# Choosing a working field from interfering tunnel paths

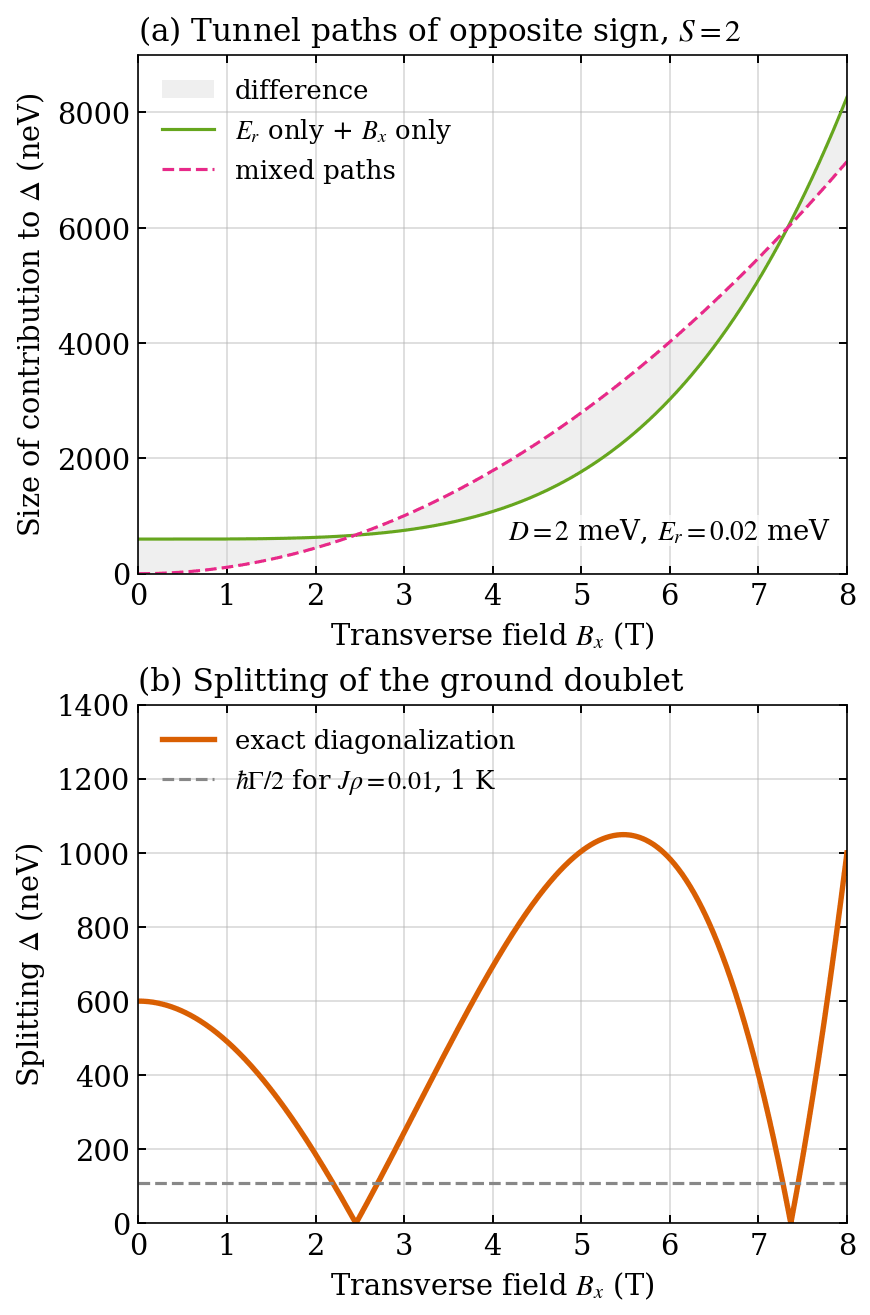

The model is a single spin $S=2$ with easy-axis energy $D$ and a weaker in-plane anisotropy $E_r$. The purpose is to make the spin oscillate between up and down at a rate that tolerates drift of the transverse field $B_x$.

## Read distance, slope, then height

**Distance.** Panel (a) shows the sizes of two contributions with opposite signs. Their vertical separation therefore gives the splitting $\Delta$, to leading order. Each crossing in (a) lies above a zero in (b), where tunnelling stops.

**Slope.** Drift does least harm where the orange curve is flat. This happens at zero field and at the top of the hump. Directly above the hump, the two curves in (a) run parallel.

**Height.** Electrons in a nearby metal dephase the spin at a rate $\Gamma$. It oscillates only if $\Delta>\hbar\Gamma/2$, the grey dashed line, drawn for an assumed coupling at 1 K. Zero field clears the line by a factor of about 5.5, the hump by nearly 10. Choose the hump and read its field from the axis. Half a tesla of drift either way costs less than a tenth of $\Delta$.

This tolerance covers field strength, not direction. A component of only about 2 mT along the easy axis detunes the two states by as much as $\Delta$.

## Move the hump to a weaker magnet

Setting the slopes in (a) equal gives, to leading order,

$$B_x^{\text{hump}}\propto\sqrt{E_rD},\qquad \Delta_{\text{hump}}=\frac{16E_r^2}{3D}.$$

Suppose your magnet reaches only half the field you read. At fixed $D$, a site with a quarter of the $E_r$ brings the hump within range, but its height falls sixteenfold, to about $1050/16\approx66$ neV. Find that height in (b): it lies below the dashed line, so the oscillation is lost. That site becomes useful only if the dashed line also drops, through a colder metal or a weaker coupling to it.